# The slope of the N-curve and the loop gain: comments in the margin

> **The statement.** A voltage $V$ is forced on one storage node of an SRAM cell, and $I$ is the current that the source supplies to this node. At each zero of $I(V)$
> $$\frac{dI}{dV}=g_{\text{out}}\,(1-L),$$
> where $g_{\text{out}}$ is the total output conductance at the forced node and $L$ is the positive loop gain. Stable states have a positive slope, and the metastable state has a negative slope.

Comments 1 to 8 each take up one phrase of this statement. Together they form its proof.

## 1. "An SRAM cell": what is held fixed

Call the storage nodes A and B, with voltages $V$ and $U$. One inverter has its input at B and its output at A; the other has its input at A and its output at B. An access transistor joins each node to its bitline. The derivation uses these premises:

- The supply $V_{DD}$, ground, the wordline, the bitlines and any body potentials are constant. The bitlines lie between 0 and $V_{DD}$, and so do $V$ and $U$.
- Gates draw no direct current. Channel currents are continuously differentiable functions of the terminal voltages.
- A channel current flows from the terminal at higher potential to the one at lower potential. Each pull-up and pull-down transistor carries a nonzero current whenever its source and drain differ in potential.

Let $J_A(V,U)$ be the net direct current that leaves node A through the transistors. It has three parts:
$$J_A(V,U)=I_n(V,U)-I_p(V,U)+I_x(V).$$
Here $I_n$ flows from A to ground through the pull-down transistor, $I_p$ flows from the supply into A through the pull-up transistor, and $I_x$ flows from A to the bitline through the access transistor. The last term does not contain $U$, because the gate of the access transistor is tied to the wordline. Define $J_B(V,U)$ in the same way for node B.

## 2. "Total output conductance": four derivatives and their signs

Near any pair $(V,U)$ the cell is described to first order by four conductances:
$$g_A=\frac{\partial J_A}{\partial V},\qquad m_A=\frac{\partial J_A}{\partial U},\qquad g_B=\frac{\partial J_B}{\partial U},\qquad m_B=\frac{\partial J_B}{\partial V}.$$

The letter $g$ marks the response of a node's current to its own voltage, and $m$ marks the response to the voltage of the opposite node. Written out for node A,
$$g_A=\frac{\partial I_n}{\partial V}-\frac{\partial I_p}{\partial V}+\frac{dI_x}{dV}.$$

This sum explains the word "total": the pull-down, pull-up and access transistors all contribute. The minus sign does not make the second contribution negative. Raising $V$ reduces the voltage across the pull-up transistor, so $I_p$ falls and $-\partial I_p/\partial V$ is positive. The premise used here is that $g_A>0$ and $g_B>0$ throughout the voltage range.

For the opposite voltage,
$$m_A=\frac{\partial I_n}{\partial U}-\frac{\partial I_p}{\partial U}.$$
Raising $U$ turns the n-channel pull-down transistor on more strongly and weakens the p-channel pull-up transistor. Both terms therefore act in the same direction. The premise is that $m_A>0$ and $m_B>0$ when both node voltages lie strictly between the rails.

In the statement, $g_{\text{out}}$ is $g_A$, because A is the forced node.

## 3. "Forced on one storage node": the other node is free

The source fixes $V$ but has no connection to B. In the static state no net current can leave B, so $U$ is determined by
$$J_B(V,U)=0.$$

This equation has one solution for every $V$. At $U=0$ the pull-down transistor of B carries no current, the pull-up transistor feeds current into B, and the access transistor cannot carry current from B to a bitline of higher or equal potential. Hence $J_B(V,0)<0$. At $U=V_{DD}$ the roles are exchanged, and $J_B(V,V_{DD})>0$. Since $g_B>0$, $J_B$ rises strictly with $U$ and crosses zero once. The crossing lies strictly between the rails.

Call this solution $U(V)$. Because $g_B\neq0$, the implicit function theorem makes $U(V)$ differentiable.

## 4. "The current the source supplies": the sign convention

Count $I$ as positive when it flows from the source into node A. Kirchhoff's current law at A equates the current entering from the source with the current leaving through the transistors:
$$I(V)=J_A\bigl(V,U(V)\bigr).$$

With the opposite convention, in which current from the cell into the source is positive, the whole curve and all its slopes change sign. The association of stability with positive slope belongs to the convention stated here.

A zero of $I$ satisfies $J_A=0$ as well as $J_B=0$. Both nodes are then balanced without help, and the source can be disconnected without changing the static equations. The zeros of the N-curve are therefore the equilibria of the free cell. Conversely, every equilibrium of the free cell gives a zero of $I$, because its $U$ must equal the unique $U(V)$.

## 5. "The slope": a total derivative

Differentiate the balance at B along the curve:
$$m_B+g_B\frac{dU}{dV}=0
\quad\Longrightarrow\quad
\frac{dU}{dV}=-\frac{m_B}{g_B}.$$
The opposite node moves down when the forced node moves up.

Now differentiate the source current by the chain rule:
$$\frac{dI}{dV}=g_A+m_A\frac{dU}{dV}=g_A-\frac{m_A m_B}{g_B}.$$
Taking out the factor $g_A$ gives
$$\boxed{\frac{dI}{dV}=g_A(1-L),\qquad L=\frac{m_A m_B}{g_A g_B}.}$$

The first term, $g_A$, is the current response with $U$ held still. A second voltage source on B would produce this condition, and the measured slope would then be $g_A$. Without the second source, B responds and adds the term $-g_A L$. The difference between the two slopes is the difference between a partial and a total derivative.

The two measurements also determine the loop gain. If $s_1$ is the slope with B free and $s_2$ is the slope with B held, both taken at the same pair $(V,U)$, then
$$L=1-\frac{s_1}{s_2}.$$

## 6. "The positive loop gain": why the ratio deserves the name

So far $L$ is an abbreviation. To identify it as a loop gain, place the free cell at an equilibrium and cut the connection from A to the gates of the inverter that drives B. Keep those gates at their equilibrium voltage. Since gates draw no direct current, the cut leaves all static node currents unchanged.

Apply a small voltage change $\delta$ to the separated gates. Balance at B requires
$$g_B\,\delta U+m_B\,\delta=0
\quad\Longrightarrow\quad
\delta U=-\frac{m_B}{g_B}\,\delta.$$
Node A is free in this test. Its balance requires
$$g_A\,\delta V+m_A\,\delta U=0
\quad\Longrightarrow\quad
\delta V=-\frac{m_A}{g_A}\,\delta U=L\,\delta.$$

The change returned to the cut is $L$ times the change applied. The two inversions cancel in sign, so $L>0$ and the feedback is positive. If one instead defines a return ratio $T=-L$, as suits a loop with negative feedback, the factor $1-L$ becomes $1+T$. The physics is unchanged, but the two conventions must not be mixed.

## 7. "At each zero": what the zero contributes

The derivation in comment 5 did not use $I=0$. The boxed formula holds at every interior point of the curve, provided that the four conductances are evaluated at $(V,U(V))$. The zero gives $L$ its connection with the transfer curves of the unforced inverters.

Let $V=f_A(U)$ be the static transfer curve of the inverter that drives A, including its access transistor, with no source attached. It is defined by $J_A(f_A(U),U)=0$. Differentiation gives
$$f_A'(U)=-\frac{m_A}{g_A},$$
with the conductances evaluated on that transfer curve. Similarly, $U=f_B(V)$ is defined by $J_B=0$, and $f_B'(V)=-m_B/g_B$.

At a zero of $I$ the point $(V,U)$ lies on both curves. Hence
$$L=f_A'(U)\,f_B'(V)\qquad\text{when } I=0.$$

Away from a zero the point still lies on $f_B$, but it does not lie on $f_A$, because the source supplies part of the current at A. The slope $f_A'(U)$ then belongs to a different voltage at A. Inserting it into the boxed formula would mix conductances from two operating points.

## 8. "Stable" and "metastable": a statement about time

A static slope says nothing about stability until the equations of motion are added. Disconnect the source at a zero of $I$, and let $v$ and $u$ be small departures of the two node voltages from equilibrium. Let $C_A>0$ and $C_B>0$ be the capacitances of the nodes to fixed potentials, and let $C_c\ge0$ be the capacitance between the nodes. All are evaluated at the equilibrium. The premise is that the channel currents follow the instantaneous voltages.

Charge balance at the two nodes reads
$$(C_A+C_c)\dot v-C_c\dot u=-g_A v-m_A u,$$
$$-C_c\dot v+(C_B+C_c)\dot u=-m_B v-g_B u.$$

In matrix form,
$$\mathbf C\begin{pmatrix}\dot v\\ \dot u\end{pmatrix}=-\mathbf G\begin{pmatrix}v\\u\end{pmatrix},\qquad
\mathbf G=\begin{pmatrix}g_A&m_A\\m_B&g_B\end{pmatrix}.$$
The determinant of the capacitance matrix is
$$D=C_AC_B+C_c(C_A+C_B)>0.$$
Multiplication by $\mathbf C^{-1}$ gives the rate matrix
$$\mathbf M=\mathbf C^{-1}\mathbf G=\frac1D
\begin{pmatrix}C_B+C_c&C_c\\C_c&C_A+C_c\end{pmatrix}
\begin{pmatrix}g_A&m_A\\m_B&g_B\end{pmatrix}.$$

A solution proportional to $e^{-\mu t}$ requires $\mu$ to be an eigenvalue of $\mathbf M$. Three facts settle the signs:

1. All entries of $\mathbf M$ are positive, since they are sums of products of nonnegative capacitances and positive conductances, with at least one positive product in each entry. The discriminant $(M_{11}-M_{22})^2+4M_{12}M_{21}$ is therefore positive, and the two eigenvalues are real and distinct.
2. Their sum is $M_{11}+M_{22}>0$.
3. Their product is
$$\mu_1\mu_2=\det\mathbf M=\frac{g_Ag_B-m_Am_B}{D}=\frac{g_Ag_B}{D}(1-L).$$

If $L<1$, the product and the sum are both positive. Both eigenvalues are positive, every small departure decays, and the equilibrium is stable. If $L>1$, the product is negative. One departure decays and another grows, so the equilibrium is a saddle. This is the metastable state.

Since $g_A>0$, the slope $g_A(1-L)$ has the sign of $1-L$. Positive slope therefore means stable, and negative slope means metastable. At $L=1$ the slope vanishes together with one eigenvalue, and the linear equations do not decide stability.

The capacitances affect the rates but not this classification. For a matched cell with $g_A=g_B=g$, $m_A=m_B=m$ and $C_A=C_B=C$, the departure $u=-v$ obeys
$$(C+2C_c)\dot v=-(g-m)v.$$
Because $m=g\sqrt L$, its decay rate is
$$\mu=\frac{g(1-\sqrt L)}{C+2C_c}.$$
It becomes a growth rate when $L>1$.

## 9. How a source can hold a metastable state

There is no contradiction between an unstable free equilibrium and a static measurement there. An ideal voltage source sets $v=0$. The remaining equation is
$$(C_B+C_c)\dot u=-g_B u,$$
whose solution decays for every value of $L$. The source interrupts the feedback by refusing to let A respond.

A source with series resistance $R_s$ interrupts it less completely. Set the source voltage equal to the equilibrium voltage of A, so that no current flows and the equilibrium is unchanged. A departure $v$ now sends an additional current $v/R_s$ out of A through the resistor. In $\mathbf G$, this replaces $g_A$ by $g_A+1/R_s$.

The argument of comment 8 still applies, because every entry remains positive. Stability requires a positive determinant:
$$\left(g_A+\frac1{R_s}\right)g_B>m_Am_B
\quad\Longleftrightarrow\quad
\frac1{R_s}>g_A(L-1)=-\frac{dI}{dV}.$$
At a metastable point, the source resistance must therefore be smaller than $1/|dI/dV|$.

## 10. Why the signs come in the order plus, minus, plus

At $V=0$ the pull-down transistor of A carries no current, while its pull-up transistor feeds current into A. The access transistor cannot carry current out of A to its bitline. Thus $I(0)<0$. The corresponding argument at the upper rail gives $I(V_{DD})>0$.

Suppose that $I$ has three zeros and that $L\neq1$ at each. Every zero is then a crossing with nonzero slope. Starting below zero and ending above it, the continuous curve must cross upward, downward and upward. The outer zeros have positive slopes and are stable; the middle zero has a negative slope and is metastable. This order gives the N-curve its shape.

Forcing B instead of A exchanges the indices. The slope becomes $g_B(1-L)$ at the same equilibrium, with the same $L$. In an unmatched cell the two slopes can differ in size, but their signs agree.

## 11. A model that can be solved without implicit differentiation

The formula can be checked on a matched model cell. Measure both voltages from the metastable voltage in units of a positive voltage $w$, and call them $x$ and $y$. Choose
$$J_A=gw\,(x+a\tanh y),\qquad J_B=gw\,(y+a\tanh x),\qquad a>1.$$
This model satisfies the sign premises for the four conductances. Balance at B can be solved directly as $y=-a\tanh x$, so the source current is
$$I=gw\,\bigl[x-a\tanh(a\tanh x)\bigr].$$

At $x=0$ both hyperbolic tangents have unit slope. Since $dV=w\,dx$, direct differentiation gives
$$\frac{dI}{dV}=g(1-a^2).$$
The four conductances at this point are $g_A=g_B=g$ and $m_A=m_B=ga$. They give $L=a^2>1$, in agreement with the boxed formula.

Two further zeros lie at $x=\pm x_*$, where $x_*>0$ satisfies $x_*=a\tanh x_*$. Such a solution exists because $a\tanh x$ starts with slope $a>1$ and remains below $a$. There $y=-x$, and each inverter has a gain of magnitude
$$\frac{a}{\cosh^2x_*}=\frac{x_*}{\sinh x_*\cosh x_*}=\frac{2x_*}{\sinh 2x_*}<1.$$
The inequality follows from $\sinh z>z$ for $z>0$. Thus $L=(2x_*/\sinh2x_*)^2<1$, and the outer slopes are positive.

With B free, the source current falls through zero at the metastable point, whereas with B held at its metastable voltage it rises there. Both currents are plotted in units of $gw$ against $x$ for $a=$ 2. The free curve turns upward on either side and crosses zero again with positive slope at $x_*=$ 1.92 and at $-x_*$.

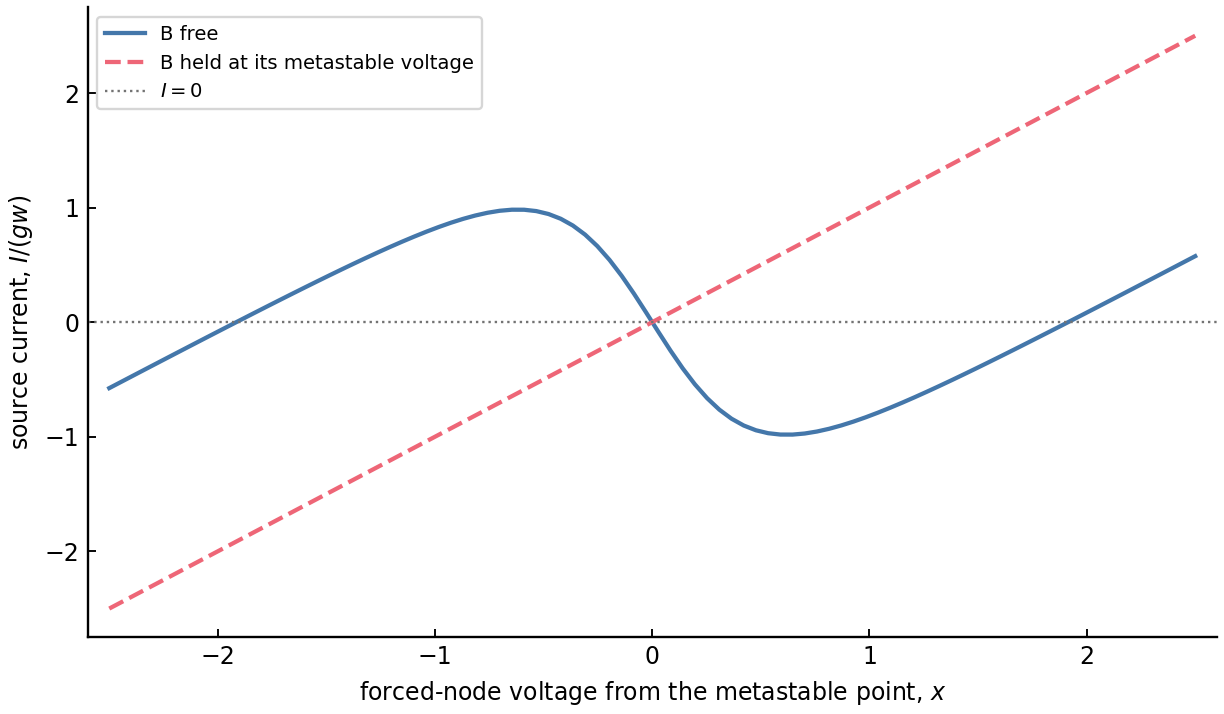

## 12. The numbers at a metastable point

Consider a FinFET cell at its metastable point, with $g_{\text{out}}=$ 5 μS and $L=$ 30. These are given values of the exercise. The slope of the N-curve is
$$\frac{dI}{dV}=g_{\text{out}}(1-L),$$
which equals **−145 μS**.

Raise the forced node by 1 mV. To first order, its own output conductance calls for 5 nA from the source. The response of the opposite node contributes −150 nA. The sum is −145 nA, and the negative sign means that current flows from the cell into the source.

By comment 9, a source can hold this point stable if its series resistance is below 6.90 kΩ. With the source disconnected, $L>1$ makes the same point a saddle, and the cell leaves it after a small departure along the growing direction.